# Hybrid improper polarisation in a capacitor: the zero-field assumption

In a hybrid improper ferroelectric, two non-polar distortions with amplitudes $Q_1$ and $Q_2$ together produce a polarisation $P$. The textbook result is

$$P=-\chi_0\gamma Q_1Q_2 .$$

It assumes that the electric field inside the crystal is zero. A film separated from a metal plate by a thin dielectric breaks this assumption, because its own polarisation then creates a field. This tutorial derives the resulting correction and evaluates it for a model film of NaLaMnWO$_6$.

## The model crystal

The model is a double perovskite in which Na and La are assumed to alternate layer by layer along $c$, while Mn and W alternate in all three directions, as in rock salt. The assumed tilt pattern is $a^-a^-c^+$:

- $Q_1$ is the in-phase rotation of the octahedra about $c$.
- $Q_2$ is the out-of-phase tilt about an in-plane diagonal axis.
- $P$ is the polarisation along that diagonal axis, so it lies within the Na and La layers.

Two symmetry operations of the untilted crystal fix the form of the coupling.

1. **A half turn about a line parallel to $c$ through a Mn or W site.** It reverses in-plane vectors and in-plane rotation axes, but keeps rotations about $c$. Hence $P\to-P$, $Q_2\to-Q_2$ and $Q_1\to Q_1$.
2. **Inversion through the midpoint between two neighbouring A sites of one layer.** It keeps the sense of each rotation but moves it to another octahedron. That octahedron is displaced by an odd number of steps in the plane and an odd number along $c$. The in-phase pattern changes sign under such a move and the out-of-phase pattern does not. Hence $P\to-P$, $Q_1\to-Q_1$ and $Q_2\to Q_2$.

The products $PQ_1$, $PQ_2$ and $Q_1Q_2$ each change sign under at least one of these operations, so they are forbidden. The product $PQ_1Q_2$ survives both.

The layers give a direct picture of this coupling. In the model, the A-site dipoles of successive layers point in opposite directions. One Na layer and one La layer contribute $d_{\rm Na}-d_{\rm La}$ per repeat unit, where $d$ is the magnitude of a layer dipole. Equal layers would cancel; layers with different dipoles leave a net A-site contribution.

## Where the assumption enters

Take a uniform, insulating, single-domain crystal at fixed temperature and strain. Its energy per volume is modelled as

$$f=-\frac a2(Q_1^2+Q_2^2)+\frac b4(Q_1^4+Q_2^4)+\gamma PQ_1Q_2+\frac{P^2}{2\chi_0},$$

with $a$, $b$ and $\chi_0$ positive. Equal coefficients for the two tilts are an assumption that keeps the algebra short. Here $\chi_0$ is the susceptibility of $P$ at fixed tilts, and it includes the factor $\varepsilon_0$.

A field $E$ along the polar axis adds $-PE$. Setting the derivative with respect to $P$ to zero gives

$$P=\chi_0\,(E-\gamma Q_1Q_2).$$

The assumption enters here: the textbook result follows on setting $E=0$. Substituting that result back into $f$ replaces the two terms containing $P$ by

$$-\frac{\chi_0\gamma^2}{2}Q_1^2Q_2^2 ,$$

an effective attraction between the two tilts.

The switching rule uses the same premise. At $E=0$, and for fixed tilt magnitudes, $P$ reverses if exactly one of $Q_1$ and $Q_2$ reverses. If both reverse, their product and $P$ are unchanged. With an independent field this link is lost: at frozen tilts, $P$ passes through zero at $E=\gamma Q_1Q_2$ although neither tilt has reversed.

## Dropping the assumption

Place a film of thickness $d$ between two ideal metal plates, with a dielectric layer of thickness $t$ and relative permittivity $\varepsilon_i$ between the film and one plate. The plates are connected, so the total voltage is zero. The polar axis is normal to the plates, which means that the Na and La layers stand on edge. There is no free charge at the interface between film and dielectric.

Let $E$ and $E_i$ be the fields in the film and in the dielectric, counted positive along the same normal. The response of the film that is not contained in $P$ is described by a background relative permittivity $\varepsilon_b$. Zero voltage and continuity of the displacement field require

$$Ed+E_it=0,\qquad \varepsilon_0\varepsilon_bE+P=\varepsilon_0\varepsilon_iE_i .$$

Eliminating $E_i$ gives

$$E=-\frac{P}{\varepsilon_0\left(\varepsilon_b+\varepsilon_i d/t\right)} .$$

The field opposes the polarisation. The electrostatic energy of both layers, divided by the film volume, is

$$\frac{\varepsilon_0\varepsilon_b E^2}{2}+\frac{\varepsilon_0\varepsilon_i E_i^2}{2}\,\frac td
=\frac{P^2}{2\varepsilon_0(\varepsilon_b+\varepsilon_i d/t)}
=\eta\,\frac{P^2}{2\chi_0},$$

where

$$\eta=\frac{\chi_0/\varepsilon_0}{\varepsilon_b+\varepsilon_i d/t}.$$

This energy is added to $f$. It replaces the explicit term $-PE$, because the field is now produced by the film itself. The stiffness $1/\chi_0$ becomes $(1+\eta)/\chi_0$, and therefore

$$P=-\frac{\chi_0\gamma}{1+\eta}Q_1Q_2,$$

while the attraction becomes

$$-\frac{\chi_0\gamma^2}{2(1+\eta)}Q_1^2Q_2^2 .$$

### The tilts respond too

The weaker attraction changes the equilibrium tilts. Write $\kappa=\chi_0\gamma^2/(1+\eta)$ and assume $\chi_0\gamma^2<b$. With $P$ eliminated, the energy is a quadratic function of $Q_1^2$ and $Q_2^2$. Its stationarity conditions are

$$bQ_1^2-\kappa Q_2^2=a,\qquad bQ_2^2-\kappa Q_1^2=a,$$

and their solution is

$$Q_1^2=Q_2^2=\frac{a}{b-\kappa}.$$

The matrix of this quadratic function has eigenvalues proportional to $b-\kappa$ and $b+\kappa$. Both are positive, so the solution is the minimum.

Now define the coupling ratio $r=\chi_0\gamma^2/b$, and let $P_0$ be the equilibrium polarisation at $\eta=0$. For the same tilt signs,

$$\frac P{P_0}=\frac1{1+\eta}\,\frac{1-r}{1-r/(1+\eta)}=\frac{1}{1+\xi},\qquad \xi=\frac{\eta}{1-r}.$$

Expanding to first order in $\eta$ gives the correction:

$$\boxed{\frac{P-P_0}{P_0}\simeq-\frac{\eta}{1-r}}$$

It has two parts. The direct action of the field at fixed tilts gives $-\eta$. The reduction of the tilts gives a further $-\eta r/(1-r)$. Leaving out the second part would understate the first-order loss by the factor $1-r$.

## How large is it in the model film?

No material data enter the estimate. The NaLaMnWO$_6$ film is represented by these assumed parameters:

| Quantity | Assumed value |
|---|---:|
| Susceptibility at fixed tilts, $\chi_0/\varepsilon_0$ | 30 |
| Background permittivity, $\varepsilon_b$ | 5 |
| Dielectric-layer permittivity, $\varepsilon_i$ | 10 |
| Coupling ratio, $r$ | 0.2 |
| Zero-field polarisation, $\lvert P_0\rvert$ | 0.05 C/m² |

The film is 20 nm thick and the dielectric layer is 0.5 nm thick. These values give $\eta=$ 0.0741.

The first correction is therefore a loss of 9.26 percent of the polarisation. Of this, 7.41 percentage points come from the field at fixed tilts and 1.85 from the response of the tilts. The full expression gives a loss of 8.47 percent. The first-order loss is larger because $\xi-\xi/(1+\xi)=\xi^2/(1+\xi)$ is positive.

The remaining polarisation is 0.0458 C/m². It produces a field of magnitude 1.28 × 10⁷ V/m in the film, which corresponds to 0.255 V across the film. An equal and opposite voltage drops across the dielectric, even though the plates are at the same potential.

Changing the film thickness while keeping all other parameters fixed gives:

| Film thickness (nm) | $\eta$ | First-order loss (%) | Full loss (%) |
|---:|---:|---:|---:|
| 5 | 0.286 | 35.7 | 26.3 |
| 10 | 0.146 | 18.3 | 15.5 |
| 20 | 0.0741 | 9.26 | 8.47 |
| 40 | 0.0373 | 4.66 | 4.45 |

## Turning the correction into a thickness rule

Suppose that the fractional loss may not exceed $\ell$. Setting $\xi/(1+\xi)=\ell$ and solving for the film thickness gives

$$d_{\min}=\frac{t}{\varepsilon_i}\left[\frac{\chi_0}{\varepsilon_0}\,\frac{1-\ell}{(1-r)\ell}-\varepsilon_b\right],$$

provided that the bracket is positive. For a permitted loss of 5.00 percent, the model film must be at least 35.4 nm thick. At fixed $\ell$ and fixed film parameters, this minimum is proportional to $t/\varepsilon_i$. Halving the thickness of the dielectric layer, or doubling its permittivity, halves the required film thickness.

Setting $\xi/(1+\xi)=\ell$ picks out the thickness at which the full loss falls to the permitted 5.00 percent, here $d_{\min}=$ 35.4 nm. The full and first-order losses are plotted against film thickness for $t=$ 0.5 nm, $\varepsilon_i=$ 10, $\varepsilon_b=$ 5, $\chi_0/\varepsilon_0=$ 30 and $r=$ 0.2. Both fall as the film thickens, and the first-order result, which lies well above the full one in thin films, approaches it in thick ones.

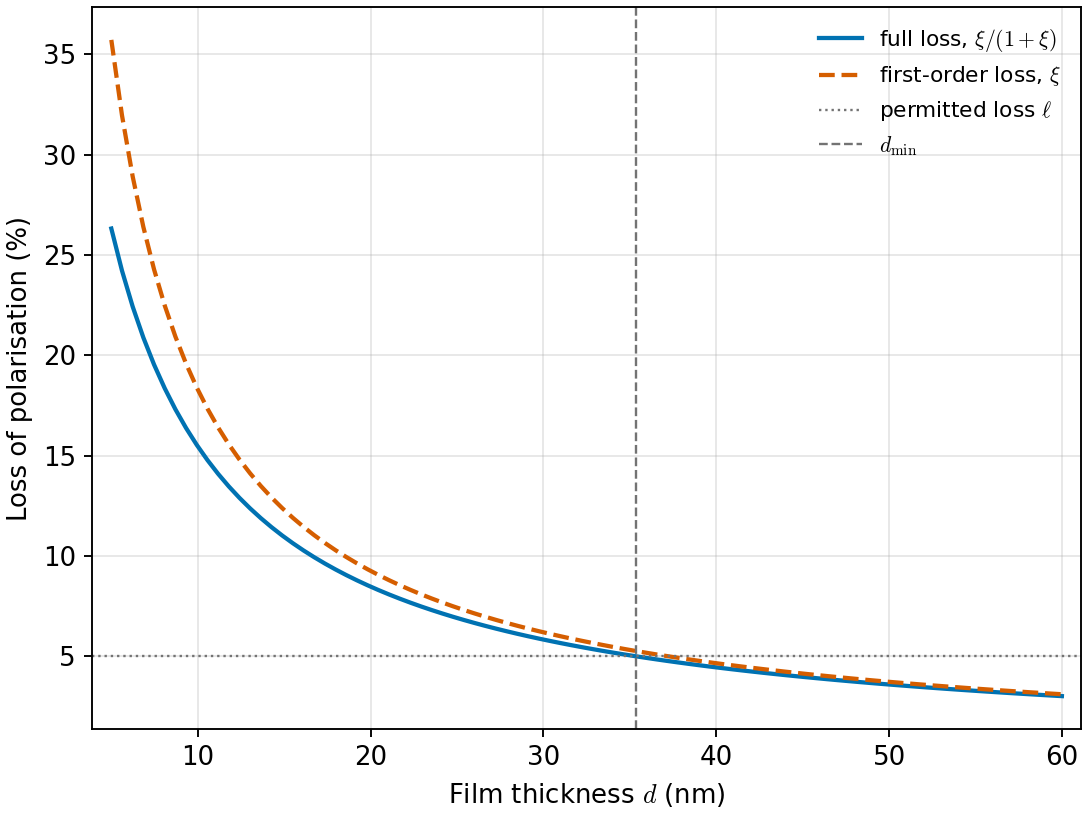

## What survives without the zero-field assumption

The factor $1/(1+\eta)$ is positive. At zero total voltage, the sign of $P$ is therefore still set by the sign of $-\gamma Q_1Q_2$. The four combinations of tilt signs remain degenerate minima, and reversing exactly one tilt still connects states of opposite polarisation.

The polarisation also survives in the limit of a very thick dielectric layer. For $t\to\infty$ the film field tends to $-P/(\varepsilon_0\varepsilon_b)$, and $\eta$ tends to the finite value $\chi_0/(\varepsilon_0\varepsilon_b)$. The model film then keeps a fraction 0.118 of its zero-field polarisation. The tilts persist as well, since $Q_1^2=Q_2^2=a/(b-\kappa)$ stays above $a/b$.

For the connected capacitor, the corrected result can be used in three steps:

1. Compute $\eta$ from the layer thicknesses and permittivities.
2. Divide it by $1-r$ to include the response of the tilts.
3. Multiply the zero-field polarisation by $1/(1+\xi)$.